# Slicing the spectrum of a silicon nanowire model: state counts and overlaps between slices

## Problem

Spectrum slicing divides the energy axis at a set of edges and solves $Hv=\lambda Sv$ separately in each interval, or slice. Here $H$ is the Hermitian Hamiltonian, $S$ is the Hermitian positive definite overlap matrix, and $\dagger$ denotes the conjugate transpose. The slices exchange no vectors. In this problem each slice is given the number of states to find, and the overlap between vectors from different slices is controlled through their accuracy.

**The wire.** A tight-binding model of a Si nanowire has an assumed geometry of 5 × 5 parallel chains on a square grid. Each chain has open ends and $M$ = 400 orbitals, giving $N$ = 10000 orbitals in all. Spin is not counted, and the lowest $N/2$ states are occupied.

Along a chain the on-site energies alternate as $-\Delta,+\Delta,\dots$, starting with $-\Delta$. Each orbital is normalised, and neighbours have Hamiltonian element $-t$ and overlap $\sigma$. These rules define the tridiagonal chain matrices $H_c$ and $S_c$. A matrix $T$ has the element $-t_\perp$ between nearest-neighbour chains and zeros elsewhere. With $I$ the identity and $\otimes$ the Kronecker product,

$$H=H_c\otimes I+S_c\otimes T,\qquad S=S_c\otimes I .$$

The assumed parameters are $t$ = 4 eV, $\sigma$ = 0.1 and $t_\perp$ = 0.5 eV. We set $\Delta=E_g/2+4t_\perp$ = 2.56 eV, where $E_g$ = 1.12 eV is the band gap of bulk Si at 300 K (compiled value, Wing 2021). All numerical results below belong to this model.

**The solver.** Each slice returns pairs $(\theta_i,x_i)$, with real $\theta_i$ inside the slice and $x_i^\dagger Sx_i=1$. Vectors from the same slice are $S$-orthonormal. The residuals and their norms are

$$r_i=Hx_i-\theta_iSx_i,\qquad \|r_i\|_{S^{-1}}=\sqrt{r_i^\dagger S^{-1}r_i}.$$

Every residual norm is at most $\rho$ = 10⁻⁸ eV. Vectors and $S$ are dimensionless, so residuals are energies. Rounding errors are left out of the analysis.

**The edges.** Three slices are proposed, with edges $s_0$ = −9 eV, $s_1$ = −6 eV, $s_2$ = −4.2 eV and $s_3$ = 0 eV.

1. Show that a triangular factorisation of $H-sS$ counts the eigenvalues below $s$, and find the count at each edge.
2. Bound the overlap $|x_i^\dagger Sx_j|$ of two independently computed vectors.
3. Overlaps between slices must not exceed $\eta$ = 10⁻⁵. Turn this requirement into a test on counts and apply it to each edge. If $s_1$ fails, try $s_1'$ = −6.012 eV. Give the final slice populations.
4. Suppose a perturbation splits a degenerate pair by an assumed $\delta$ = 10⁻⁶ eV, and an edge lies midway between the two levels. Construct two vectors that meet the residual tolerance, and compare their overlap with the bound and with $\eta$.

## Solution

### 1. Counting states with pivots

Let $\nu(s)$ be the number of eigenvalues below $s$, counted with multiplicity. Take a shift $s$ that is not an eigenvalue and for which elimination meets no zero pivot. Then

$$H-sS=LDL^\dagger ,$$

where $L$ is lower triangular with unit diagonal and $D$ is real and diagonal. The entries of $D$ are the pivots.

Because $S$ is positive definite, the eigenvectors form an invertible matrix $V$ with $V^\dagger SV=I$ and $V^\dagger HV=\Lambda$, the diagonal matrix of eigenvalues. Hence

$$\Lambda-sI=V^\dagger(H-sS)V=W^\dagger DW,\qquad W=L^\dagger V .$$

The matrix $W$ is invertible, and a relation of this form is called a congruence. For a Hermitian matrix $A$, consider the largest dimension of a subspace on which $y^\dagger Ay<0$ for all nonzero $y$. An invertible change of variables preserves this dimension, and for a diagonal matrix it equals the number of negative entries. This is Sylvester's law of inertia. Applied to $\Lambda-sI$ and $D$, it gives

$$\nu(s)=\text{number of negative pivots of }H-sS. \tag{1}$$

If the factorisation uses symmetric row and column exchanges and 2 × 2 blocks in $D$, the same argument holds with the negative eigenvalues of $D$ counted. A slice between edges $s<s'$ contains $\nu(s')-\nu(s)$ states.

**Reduction to chains.** The eigenvectors of $T$ are products of sine waves across the wire, with eigenvalues

$$\tau_{pq}=-2t_\perp\left[\cos\frac{p\pi}{6}+\cos\frac{q\pi}{6}\right],\qquad p,q=1,\dots,5 .$$

Changing to this basis is a congruence, so it preserves the count. It splits $H-sS$ into 25 tridiagonal blocks, or channels, $H_c-zS_c$ with $z=s-\tau_{pq}$.

A channel has diagonal entries $a_n=-\Delta-z$ for odd $n$ and $a_n=\Delta-z$ for even $n$. Its off-diagonal entry is $b=-(t+\sigma z)$. Eliminating one row at a time gives the pivots

$$d_1=a_1,\qquad d_n=a_n-\frac{b^2}{d_{n-1}} .$$

The largest $|\tau_{pq}|$ is $\tau_{\max}=4t_\perp\cos(\pi/6)$ = 1.73 eV. Every shift below $w_g=\Delta-\tau_{\max}$ = 0.828 eV therefore has $z<\Delta$ in all channels, which leaves two ranges of $z$ to treat.

For $|z|<\Delta$, the odd diagonal entries are negative and the even ones positive. A negative pivot makes the next one positive, and a positive pivot makes the next one negative. The channel contributes $M/2$ negative pivots.

For $z<-\Delta$, all $a_n$ are positive. Writing $d_n=a_ne_n$ gives

$$e_1=1,\qquad e_n=1-\frac{1}{4\kappa^2e_{n-1}},\qquad \kappa=\frac{\sqrt{z^2-\Delta^2}}{2|t+\sigma z|}.$$

If $\kappa\ge1$, then $e_{n-1}\ge1/2$ implies $e_n\ge1/2$, so no pivot is negative. If $\kappa<1$, put $\kappa=\cos\varphi$ with $0<\varphi<\pi/2$. The identity $2\cos\varphi\sin n\varphi=\sin(n+1)\varphi+\sin(n-1)\varphi$ shows that the recurrence is solved by

$$d_n=a_n\,\frac{\sin[(n+1)\varphi]}{2\cos\varphi\,\sin n\varphi}. \tag{2}$$

A pivot is negative when a multiple of $\pi$ lies between $n\varphi$ and $(n+1)\varphi$. Counting these multiples for $n=1,\dots,M$ and adding the channels gives

$$\nu(s)=\sum_{p,q}\left\lfloor\frac{(M+1)\varphi_{pq}}{\pi}\right\rfloor , \tag{3}$$

where the brackets mean rounding down. The other cases are included by setting $\varphi=0$ for $\kappa\ge1$ and $\varphi=\pi/2$ for $|z|<\Delta$.

**Numbers.** Take channel $(1,4)$ at the edge $s_1$. It has $\tau_{14}$ = −0.3660 eV and $z$ = −5.634 eV, so

$\kappa$ = (5.0188 eV)/(6.8732 eV) = 0.73019.

Then $\varphi$ = 0.75219 rad and $(M+1)\varphi/\pi$ = 96.011, which gives 96 negative pivots.

Summing all channels yields $\nu(s_0)$ = 0, $\nu(s_1)$ = 1870, $\nu(s_2)$ = 3461 and $\nu(s_3)$ = 5000. The three slices thus cover the $N/2$ occupied states and no empty state.

### 2. Overlap between independently computed vectors

Since $H$ and $S$ are Hermitian and the $\theta$ are real,

$$x_i^\dagger r_j=x_i^\dagger Hx_j-\theta_j\,x_i^\dagger Sx_j,\qquad r_i^\dagger x_j=x_i^\dagger Hx_j-\theta_i\,x_i^\dagger Sx_j .$$

Subtraction removes the Hamiltonian:

$$(\theta_i-\theta_j)\,x_i^\dagger Sx_j=x_i^\dagger r_j-r_i^\dagger x_j .$$

Write $x^\dagger r=(S^{1/2}x)^\dagger(S^{-1/2}r)$. The first factor has unit length, so the Cauchy–Schwarz inequality gives $|x^\dagger r|\le\|r\|_{S^{-1}}$. For $\theta_i\ne\theta_j$ it follows that

$$|x_i^\dagger Sx_j|\le\frac{\|r_i\|_{S^{-1}}+\|r_j\|_{S^{-1}}}{|\theta_i-\theta_j|}. \tag{4}$$

The right side is an energy divided by an energy, so it is dimensionless like the overlap.

The tolerance can be enforced without solving a system with $S$. The eigenvalues of $S_c$ are $1+2\sigma\cos[k\pi/(M+1)]$ for $k=1,\dots,M$, and all exceed $1-2\sigma$. Hence $\|r\|_{S^{-1}}\le\|r\|_2/\sqrt{1-2\sigma}$, where $\|r\|_2$ is the Euclidean norm. It suffices to iterate until $\|r\|_2$ is at most $\rho\sqrt{1-2\sigma}$ = 8.94 × 10⁻⁹ eV.

### 3. Certifying the edges

Equation (4) contains computed energies, which are unknown when the edges are chosen. To relate them to eigenvalues, expand a normalised vector in eigenvectors as $x=\sum_kc_kv_k$, with $\sum_k|c_k|^2=1$. Then $r=\sum_kc_k(\lambda_k-\theta)Sv_k$, and

$$\|r\|_{S^{-1}}^2=\sum_k|c_k|^2(\lambda_k-\theta)^2\ \ge\ \min_k(\lambda_k-\theta)^2 . \tag{5}$$

Every returned $\theta$ therefore lies within $\rho$ of an eigenvalue.

Now suppose that $\nu(s-w)=\nu(s+w)$ for some half-width $w>\rho$, so that the window between these shifts contains no eigenvalue. A computed energy below the edge is then at most $s-w+\rho$, and one above it is at least $s+w-\rho$. Their separation is at least $2(w-\rho)$, and Eq. (4) becomes

$$|x_i^\dagger Sx_j|\le\frac{\rho}{w-\rho} \tag{6}$$

for every pair on opposite sides of the edge. Setting the right side equal to $\eta$ gives the required half-width:

$w=\rho\,(1+1/\eta)$ = 1.00001 meV.

Two factorisations, at $s-w$ and $s+w$, thus test an edge before any eigenvector is computed. Equation (3) gives the following counts.

| Edge | $s$ (eV) | $\nu(s-w)$ | $\nu(s)$ | $\nu(s+w)$ | Window empty |
|---|---|---|---|---|---|
| $s_0$ | -9.000 | 0 | 0 | 0 | yes |
| $s_1$ | -6.000 | 1868 | 1870 | 1870 | no |
| $s_1'$ | -6.012 | 1861 | 1861 | 1861 | yes |
| $s_2$ | -4.200 | 3461 | 3461 | 3461 | yes |
| $s_3$ | 0 | 5000 | 5000 | 5000 | yes |

The window around $s_1$ contains two states, so this edge is not certified. Moving it down by 12 meV to $s_1'$ places it in an empty window.

The edge position $s$ is varied around $s_1$ in the plot, which shows the counts $\nu(s+w)$ and $\nu(s-w)$ from Eq. (3) at the fixed half-width $w$ = 1.00 meV. Their difference is the number of states in the window, so an edge is certified wherever the two staircases coincide. At $s_1$ they differ by 2, while at $s_1'$ both equal 1861.

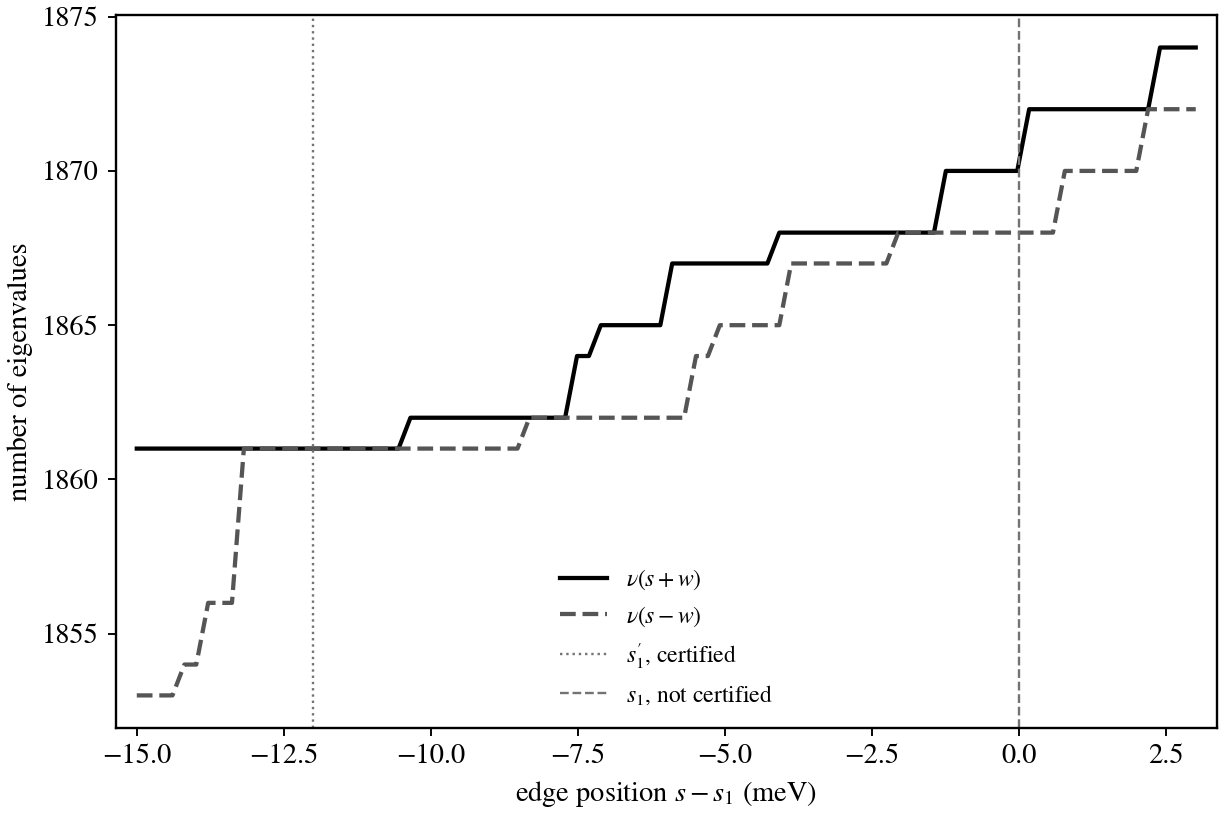

**The two states near $s_1$.** Equation (2) holds for $|z|>\Delta$ and $\kappa<1$, on either side of the gap. The determinant of a channel is the product of its pivots and is proportional to $\sin[(M+1)\varphi]$. It vanishes when $z^2-\Delta^2=u_j^2(t+\sigma z)^2$, where $u_j=2\cos[j\pi/(M+1)]$ and $j=1,\dots,M/2$. Solving this quadratic gives all the levels:

$$\lambda^\pm_{jpq}=\tau_{pq}+\frac{u_j^2t\sigma\pm\sqrt{\Delta^2(1-u_j^2\sigma^2)+u_j^2t^2}}{1-u_j^2\sigma^2}. \tag{7}$$

The lower root with $j$ = 96 in channel $(1,4)$ is -6.00033 eV, which is 0.33 meV below $s_1$. Channel $(4,1)$ has the same level because the cross-section is square. This degenerate pair accounts for both states in the window.

**The edge in the band gap.** For $|s|<w_g$, every channel has $|z|<\Delta$ and the count stays at $N/2$. The empty window around $s_3$ can therefore be widened to the half-width $w_g$. Equation (6) then bounds the overlap between a computed occupied state and a computed empty state by

(10⁻⁸ eV)/(0.828 eV) = 1.21 × 10⁻⁸.

As the wire grows in length and width, the smallest $u_j$ tends to zero and $\tau_{\max}$ tends to $4t_\perp$. The gap given by Eq. (7) then tends to $2\Delta-8t_\perp=E_g$, so the chosen $\Delta$ reproduces the bulk gap in that limit.

**Final slices.** With edges $s_0,s_1',s_2,s_3$, the slices contain **1861, 1600 and 1539 states**, and every overlap between slices is at most $\eta$.

Let each slice return its full number of vectors, and collect them as the columns of $X$. The matrix $X^\dagger SX$ has unit diagonal. Each row has at most 3461 other nonzero entries, each no larger than $\eta$ in magnitude. By Gershgorin's circle theorem, its eigenvalues are at least 0.965. Since this is positive, the 5000 vectors are linearly independent, and no state has been returned twice.

### 4. An edge inside a close pair

Let $v_a$ and $v_b$ be $S$-orthonormal eigenvectors with eigenvalues $\lambda_a$ and $\lambda_a+\delta$. For $0<\alpha<\pi/4$, suppose the two slices return

$$x_a=\cos\alpha\,v_a+\sin\alpha\,v_b,\qquad x_b=\sin\alpha\,v_a+\cos\alpha\,v_b .$$

Take the Rayleigh quotients $\theta=x^\dagger Hx$ as the computed energies:

$$\theta_a=\lambda_a+\delta\sin^2\alpha,\qquad \theta_b=\lambda_a+\delta\cos^2\alpha .$$

They lie on opposite sides of the edge and differ by $\delta\cos2\alpha$, so each slice receives one state, as its count demands. The sum in Eq. (5) gives both residual norms as $\tfrac12\delta\sin2\alpha$, and direct multiplication gives $x_a^\dagger Sx_b=\sin2\alpha$.

The right side of Eq. (4) equals $\tan2\alpha$. The ratio of the overlap to its bound is $\cos2\alpha$, which tends to 1 as $\alpha\to0$. The bound therefore cannot be improved by any constant factor smaller than 1.

Choose $\alpha$ so that both residual norms equal $\rho$. Then

$x_a^\dagger Sx_b=2\rho/\delta$ = (2.00 × 10⁻⁸ eV)/(10⁻⁶ eV) = 0.020000,

against a bound of 0.020004. Both vectors meet the residual tolerance and both slices have the correct count, yet the overlap is 2000 times the allowed value $\eta$. As $\delta$ decreases towards $2\rho$, the angle $\alpha$ tends to $\pi/4$ and the two vectors become identical.

Correct counts and converged residuals thus do not by themselves guarantee the required orthogonality. An edge centred in a spectral gap of width at least $2\rho(1+1/\eta)$, here 2.00 meV, keeps such a pair in one slice and guarantees overlaps of at most $\eta$ across that edge.